# Square-root law for phosphorus doping of a-Si:H

I count atoms per silicon atom. The solid has $N_0$ silicon atoms and $N_P = C N_0$ phosphorus atoms per unit volume, with $C \ll 1$. Phosphorus is either threefold coordinated and neutral, $P_3^0$, or fourfold coordinated and positive, $P_4^+$. Silicon is either fourfold and neutral, $Si_4^0$, or a threefold defect $D$. The negative defect $D^-$ holds a lone pair. The reaction that I follow is

$$P_3^0 + Si_4^0 \rightleftharpoons P_4^+ + D^- .$$

Both sides are neutral and both carry seven bond ends. The doping efficiency is $\eta = [P_4^+]/N_P$. It counts phosphorus atoms in the donor configuration, not free carriers.

My premises are:

- The structure is in equilibrium at a temperature $T$.
- Sites convert independently.
- Each forward reaction costs the same free energy $G$, which excludes the entropy of choosing the sites.
- Charge in band and tail states is left out of the neutrality condition.

## Problem 1. Mass action from counting sites

*Suppose that $D^-$ is the only defect. Find the condition that fixes the number $n$ of converted phosphorus atoms per unit volume.*

**Solution.** Every conversion makes one $P_4^+$ and one $D^-$, so neutrality $[P_4^+]=[D^-]=n$ is built in. I choose $n$ of the $N_P$ phosphorus atoms and $n$ of the $N_0$ silicon atoms, which gives the free energy

$$F(n) = nG - k_BT \ln\left[\binom{N_P}{n}\binom{N_0}{n}\right].$$

With Stirling's formula for large numbers and $n = \eta N_P$, the free energy per phosphorus atom is

$$\frac{F}{N_P k_BT} = \frac{\eta G}{k_BT} + \eta\ln\eta + (1-\eta)\ln(1-\eta) + \eta\ln(C\eta) + \left(\frac1C-\eta\right)\ln(1-C\eta).$$

Its derivative with respect to $\eta$ is

$$\frac{G}{k_BT} + \ln\frac{C\eta^2}{(1-\eta)(1-C\eta)} .$$

This rises steadily from $-\infty$ to $+\infty$ as $\eta$ goes from 0 to 1, so its single zero is the minimum of $F$. There

$$\frac{C\eta^2}{(1-\eta)(1-C\eta)} = K, \qquad K = e^{-G/k_BT}.$$

The factor $1-C\eta$ is the share of silicon that stays fourfold. It lies between $1-C$ and 1, and for $C\ll1$ I set it to 1. In terms of $d = n/N_0 = C\eta$ the condition reads

$$d^2 = K\,(C-d).$$

This is the law of mass action with neutrality inserted.

## Problem 2. The square-root law

*Solve for $\eta$ and find the limit of a small active fraction.*

**Solution.** I divide $d^2=K(C-d)$ by $C^2$ and write $w=\sqrt{K/C}$:

$$\eta^2 + w^2\eta - w^2 = 0 .$$

The positive root is

$$\eta = w\left(\sqrt{1+\frac{w^2}{4}}-\frac w2\right).$$

For $w\ll1$ the bracket tends to 1. Therefore, when $C\gg K$,

$$\boxed{\;\frac{[P_4^+]}{N_0}=\frac{[D^-]}{N_0}\simeq\sqrt{KC},\qquad \eta\simeq\sqrt{\frac KC}\;}$$

A hundredfold increase of $C$ then raises the number of donors tenfold and lowers the efficiency tenfold. Each added donor brings its own compensating defect.

## Problem 3. Where the half power sets in

*Find the phosphorus content at which $\eta$ is a given fraction $r$ of the square-root value, and the local exponent of $\eta(C)$.*

**Solution.** I put $\eta=rw$ into the quadratic equation and divide by $w^2$. This gives $r^2+wr-1=0$, so $w=(1-r^2)/r$ and

$$C_r = K\left(\frac{r}{1-r^2}\right)^2 .$$

The fraction $r$ grows as $w$ falls, so every content above $C_r$ lies closer to the square-root law.

For the exponent I take the logarithm of $\eta^2/(1-\eta)=K/C$ and differentiate at fixed $K$:

$$\left(2+\frac{\eta}{1-\eta}\right)d\ln\eta=-\,d\ln C
\quad\Rightarrow\quad
s \equiv \frac{d\ln\eta}{d\ln C}=-\frac{1-\eta}{2-\eta}.$$

The exponent tends to $-1/2$ for $\eta\to0$ and to 0 for $\eta\to1$. In the second limit nearly all phosphorus is active, and its efficiency has no room left to grow.

## Problem 4. Positive defects and compensation

*Now allow positive defects $D^+$ as well. When may they be left out of phosphorus-doped material? What changes if boron is added at the same content $C$?*

**Solution.** I write $d_\pm=[D^\pm]/N_0$. The reaction $2\,Si_4^0\rightleftharpoons D^++D^-$, with free energy $G_D$, gives in the dilute limit

$$d_+d_-=K_D=e^{-G_D/k_BT}.$$

Undoped material has $d_+=d_-=d_0$ with $d_0=\sqrt{K_D}$.

With phosphorus alone, neutrality reads $[P_4^+]/N_0+d_+=d_-$. The positive defects may be dropped if $d_+/d_-=(d_0/d_-)^2\ll1$, that is, if doping has raised $d_-$ far above $d_0$.

With boron present I add

$$B_3^0+Si_4^0\rightleftharpoons B_4^-+D^+$$

and assume for the model that its constant equals $K$. Let $\eta_P$ and $\eta_B$ be the fourfold fractions of the two dopants. Mass action gives

$$d_-=K\,\frac{1-\eta_P}{\eta_P},\qquad d_+=K\,\frac{1-\eta_B}{\eta_B},$$

and neutrality requires

$$C\eta_P+d_+=C\eta_B+d_- .$$

If $\eta_P$ were larger than $\eta_B$, then $d_-$ would be smaller than $d_+$, and the left side would exceed the right. The opposite inequality fails in the same way. Hence $\eta_P=\eta_B$ and $d_+=d_-=d_0$. The defect terms cancel from the neutrality condition, and the donors are balanced by the acceptors:

$$[P_4^+]=[B_4^-],\qquad \eta_{\rm comp}=\frac{K}{K+d_0}.$$

This efficiency does not depend on $C$. The defects do not vanish, but their concentration returns to the undoped value.

## Problem 5. Phosphorus in a-Si:H across four decades

*Apply the results to phosphorus contents from 10⁻⁶ to 10⁻² per silicon atom.*

**Solution.** I use a model of a-Si:H with assumed parameters: $G=$ 0.6 eV, $G_D=$ 1.5 eV, an equilibration temperature of 500 K and $N_0=$ 5 × 10²² cm$^{-3}$. The numbers below belong to this model. The constants are

- $K=$ 8.96 × 10⁻⁷,
- $d_0=$ 2.76 × 10⁻⁸.

The table compares the full root of Problem 2 with the square-root law. The defect density is $[D^-]=C\eta N_0$, with $\eta$ from the full root, and $s$ is the local exponent of Problem 3.

| $C$ | $\eta$, full root | $\eta$, square-root law | $[D^-]$ in cm$^{-3}$ | $s$ |
|---|---|---|---|---|
| 10⁻⁶ | 0.599 | 0.947 | 3.00 × 10¹⁶ | −0.286 |
| 10⁻⁵ | 0.258 | 0.299 | 1.29 × 10¹⁷ | −0.426 |
| 10⁻⁴ | 0.0903 | 0.0947 | 4.51 × 10¹⁷ | −0.476 |
| 10⁻³ | 0.0295 | 0.0299 | 1.47 × 10¹⁸ | −0.493 |
| 10⁻² | 0.00942 | 0.00947 | 4.71 × 10¹⁸ | −0.498 |

For $r=$ 0.9 the threshold of Problem 3 is $C_r=$ 2.01 × 10⁻⁵, which lies inside the doping range. Above it I can use $\eta\simeq\sqrt{K/C}$ with $\eta$ at least 0.9 times the square-root value. At the light end the active fraction is not small, and I need the full root.

The plot below shows both forms of $\eta$ against the phosphorus content, with $G=$ 0.6 eV and an equilibration temperature of 500 K held fixed. To the right of the line at $C_r$ the full root closes in on the straight line of the square-root law. To the left it bends away below that line, because the share of phosphorus still available for conversion shrinks.

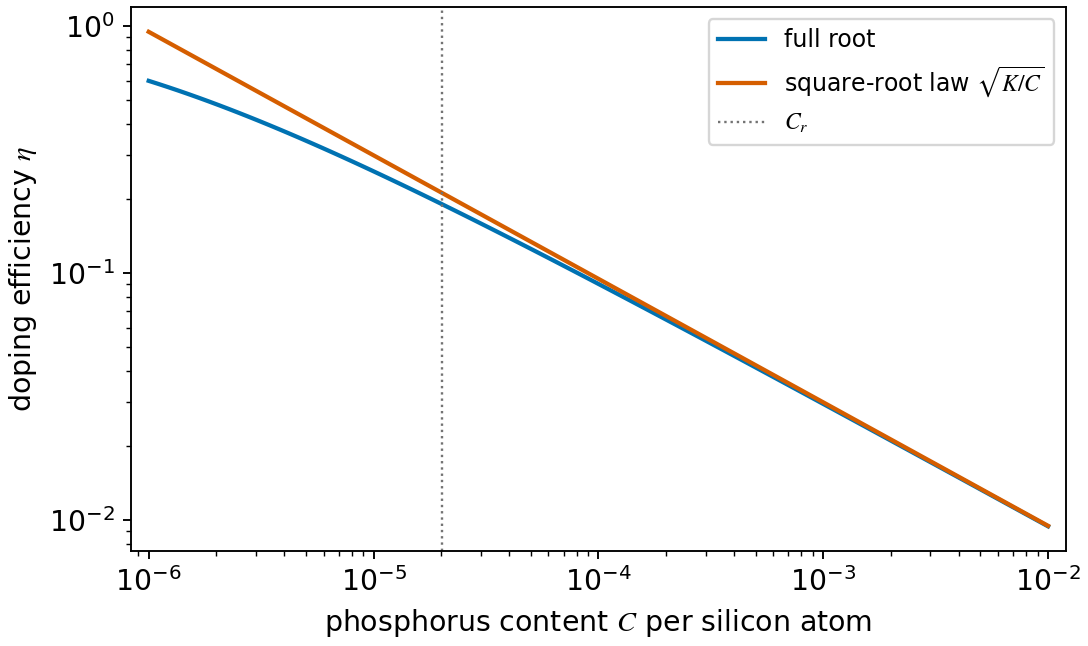

Across the whole range the efficiency falls by a factor of 63.6, whereas the square-root law alone would give 100.

I still have to check that $D^+$ could be left out. At the lowest content $(d_0/d_-)^2=$ 0.00212, which is below one hundredth. Since $d_-$ rises with $C$, the ratio is smaller still at the higher contents.

Finally I add boron at the same content as phosphorus, with the equal reaction constants of Problem 4. The efficiency becomes $\eta_{\rm comp}=$ 0.970 at every content in the table. At $C=$ 10⁻² the density of negative defects drops from 4.71 × 10¹⁸ cm$^{-3}$ to 1.38 × 10¹⁵ cm$^{-3}$, a reduction by a factor of 3420. In this model the defects of singly doped material are therefore the price of charge neutrality, and an equal number of acceptors removes that price.